\section*{Ammonia binding to Zn(II) from rest potentials}

\textbf{System.} A zinc electrode rests in an alkaline ammonia bath. Find the stability constants of the ammine complexes from its potential at several free-ammonia concentrations.

\textbf{Premises.}
\begin{itemize}
\item The rest potential is the equilibrium potential of $\mathrm{Zn^{2+}}+2e^-\rightleftharpoons\mathrm{Zn}$, with solid zinc at unit activity.
\item All dissolved zinc is mononuclear. Its total concentration $C$ is the same in every reading.
\item Temperature, activity coefficients, water activity, hydroxide activity, reference potential and junction potential are constant.
\item $[L]$ is the concentration of free, unprotonated $\mathrm{NH_3}$.
\end{itemize}

\subsection*{1. Slope theorem}

Group the species by the number $i$ of bound ammonia molecules, whatever hydroxide they also carry. At fixed hydroxide activity, mass action gives group $i$ the concentration $B_i[M][L]^i$, where $[M]$ is the concentration of free $\mathrm{Zn^{2+}}$ and $B_i$ is constant. Define the conditional constants $\beta_i=B_i/B_0$, so $\beta_0=1$. The metal balance is
\begin{equation}
C=B_0[M]\,P,\qquad P=\sum_{i=0}^{N}\beta_i[L]^i .
\label{balance}
\end{equation}
Insert $[M]$ into the Nernst equation and collect the constants, including $C$ and $B_0$, in $E_0$:
\begin{equation}
E=E_0-s\ln P,\qquad s=\frac{RT}{2F}.
\label{nernst}
\end{equation}
Since $P=1$ at $[L]=0$, $E_0$ is the potential of the ammonia-free bath. Differentiate:
\begin{equation}
\frac{dE}{d\ln[L]}=-s\,\bar n,\qquad
\bar n=\frac{\sum_i i\,\beta_i[L]^i}{\sum_i\beta_i[L]^i}.
\label{slope}
\end{equation}
$\bar n$ is the mean number of bound ammonia molecules per dissolved zinc. For an electrode reaction with $n$ electrons, $s=RT/nF$.

\subsection*{2. Data}

The readings are made for this exercise and rounded to a tenth of a millivolt. Temperature: 298.15 K, so $s=$ 12.85 mV. Ammonia-free bath: $E_0=$ -1062.3 mV against a fixed reference electrode.

\begin{center}
\begin{tabular}{ccc}
reading $j$ & $[L]_j$ / mol\,m$^{-3}$ & $E_j$ / mV\\
\hline
1 & 2.50 & -1069.0\\
2 & 7.50 & -1089.4\\
3 & 20 & -1127.5\\
4 & 100 & -1204.9\\
5 & 40 & -1159.8
\end{tabular}
\end{center}

Assumed independent standard errors: $\sigma_E=$ 0.1 mV for each potential, including $E_0$, and $u=$ 0.2 per cent for each $[L]_j$. Reading 5 is held back as a check.

\textbf{Task.} Find the smallest possible $N$, then the $\beta_i$ and their errors.

\subsection*{3. How many ligands?}

Integrate (\ref{slope}) between readings 3 and 4. With $\Lambda=\ln([L]_4/[L]_3)$, the average of $\bar n$ over $\ln[L]$ is
\begin{equation}
\langle\bar n\rangle=-\frac{E_4-E_3}{s\Lambda},\qquad
\sigma_{\langle\bar n\rangle}=\frac{\sqrt2}{\Lambda}
\sqrt{\left(\frac{\sigma_E}{s}\right)^2+\langle\bar n\rangle^2u^2}.
\label{average}
\end{equation}
The error follows from the first-order change of the quotient, with two independent potentials and two independent concentrations.

Result: $\langle\bar n\rangle=$ 3.74, standard error 0.0095. As a weighted mean of $0,\dots,N$, $\bar n$ cannot exceed $N$. The result lies more than 10 standard errors above 3, so the data require $N\ge4$. Take the smallest value, $N=4$, as the model.

\subsection*{4. Inversion}

Scale with $c_0=$ 10 mol\,m$^{-3}$: $x=[L]/c_0$ and $b_i=\beta_ic_0^i$. Equation (\ref{nernst}) turns each potential into a value of $P$:
\begin{equation}
P_j=\exp\left(-\frac{E_j-E_0}{s}\right),\qquad
\sum_{i=1}^{4}A_{ji}b_i=P_j-1,\qquad A_{ji}=x_j^i .
\label{linear}
\end{equation}
Four readings give four linear equations. Their determinant is
\begin{equation}
\det A=\prod_j x_j\prod_{j<k}(x_k-x_j),
\end{equation}
which is nonzero for distinct positive concentrations. The solution is therefore unique:
\begin{equation}
b_i=\sum_{j=1}^{4}(A^{-1})_{ij}(P_j-1).
\label{solution}
\end{equation}
All four $b_i$ come out positive, as concentrations require. Equation (\ref{slope}) then gives $\bar n$ at each reading:

\begin{center}
\begin{tabular}{ccc}
$j$ & $\ln P_j$ & $\bar n_j$\\
\hline
1 & 0.522 & 0.668\\
2 & 2.11 & 2.39\\
3 & 5.08 & 3.47\\
4 & 11.1 & 3.90
\end{tabular}
\end{center}

\subsection*{5. Errors in the constants}

Vary (\ref{linear}) to first order. A changed potential changes $P_j$. A changed concentration changes the left side by $P_j\bar n_j\,\delta\ln[L]_j$, which is the slope theorem again. Hence
\begin{equation}
\delta b_i=\sum_jJ_{ij}\varepsilon_j,\quad
J_{ij}=(A^{-1})_{ij}P_j,\quad
\varepsilon_j=-\frac{\delta E_j-\delta E_0}{s}-\bar n_j\,\delta\ln[L]_j .
\label{error}
\end{equation}
$\delta E_0$ enters all four equations, so its contributions add before squaring:
\begin{equation}
\sigma_{b_i}^2=\left(\frac{\sigma_E}{s}\right)^2
\left[\sum_jJ_{ij}^2+\left(\sum_jJ_{ij}\right)^2\right]
+u^2\sum_j(J_{ij}\bar n_j)^2 .
\label{variance}
\end{equation}
Because $\beta_i$ and $b_i$ differ by a fixed factor, their relative errors are equal. With $c^\ominus=1$ mol\,L$^{-1}$:

\begin{center}
\begin{tabular}{cccc}
$i$ & $b_i$ & relative error / per cent & $\log_{10}[\beta_i(c^\ominus)^i]$\\
\hline
1 & 1.54 & 11 & 2.19 $\pm$ 0.05\\
2 & 2.90 & 24 & 4.46 $\pm$ 0.10\\
3 & 6.08 & 11 & 6.78 $\pm$ 0.05\\
4 & 5.98 & 2.0 & 8.777 $\pm$ 0.009
\end{tabular}
\end{center}

$\beta_2$ has the largest relative error and $\beta_4$ the smallest. These constants belong to the model and its made-up readings.

\textbf{Shared errors.}
\begin{itemize}
\item A common shift of all potentials, including $E_0$, cancels in (\ref{linear}).
\item A common relative error $\lambda$ in all concentrations does not cancel. Since $P_j\bar n_j=\sum_iA_{ji}\,i\,b_i$, equation (\ref{error}) gives
\begin{equation}
\delta b_i=-i\,b_i\lambda .
\label{scale}
\end{equation}
The products $b_ix_j^i$, and with them every $\bar n_j$, stay unchanged to first order.
\end{itemize}

\subsection*{6. Check with the fifth reading}

Let $P(x_5)$ and $\bar n_5$ be the values calculated from the fitted $b_i$. The misfit is
\begin{equation}
r=E_5-E_0+s\ln P(x_5).
\end{equation}
Define $w_j=\sum_ix_5^iJ_{ij}/P(x_5)$ and insert (\ref{error}):
\begin{equation}
\delta r=\delta E_5-\delta E_0
+s\left(\sum_jw_j\varepsilon_j+\bar n_5\,\delta\ln[L]_5\right),
\end{equation}
where $j$ runs from 1 to 4. Collect each independent error once:
\begin{equation}
\sigma_r^2=\sigma_E^2\left[1+\sum_jw_j^2+\left(1-\sum_jw_j\right)^2\right]
+s^2u^2\left[\bar n_5^2+\sum_j(w_j\bar n_j)^2\right].
\end{equation}
Predicted potential: -1159.78 mV. Misfit: $r=$ -0.02 mV. Standard error: $\sigma_r=$ 0.18 mV. The misfit is smaller than its standard error, so the held-back reading agrees with the model for $N=4$.

The check with the fifth reading is shown here as the potential $E$ against $[L]$ at 298.15 K, calculated from the fitted constants. The held-back reading lies on the curve through the other four. The straight line through reading 3 has the slope $-3s$, the steepest that $N=3$ would allow, and at the concentration of reading 4 it is still 15 mV above the measured potential.

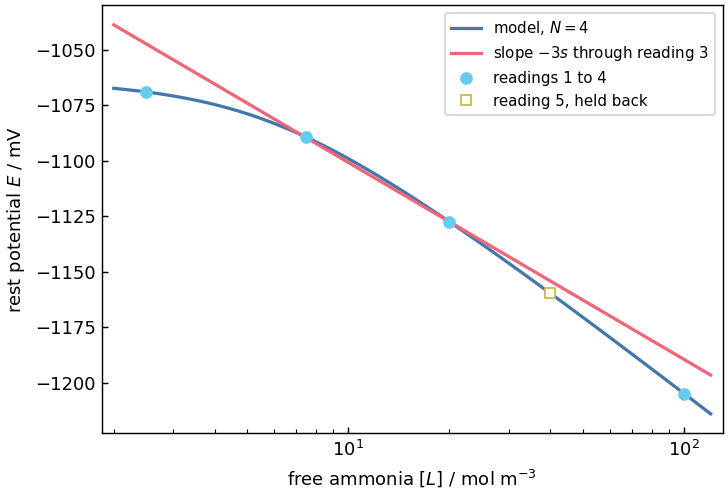

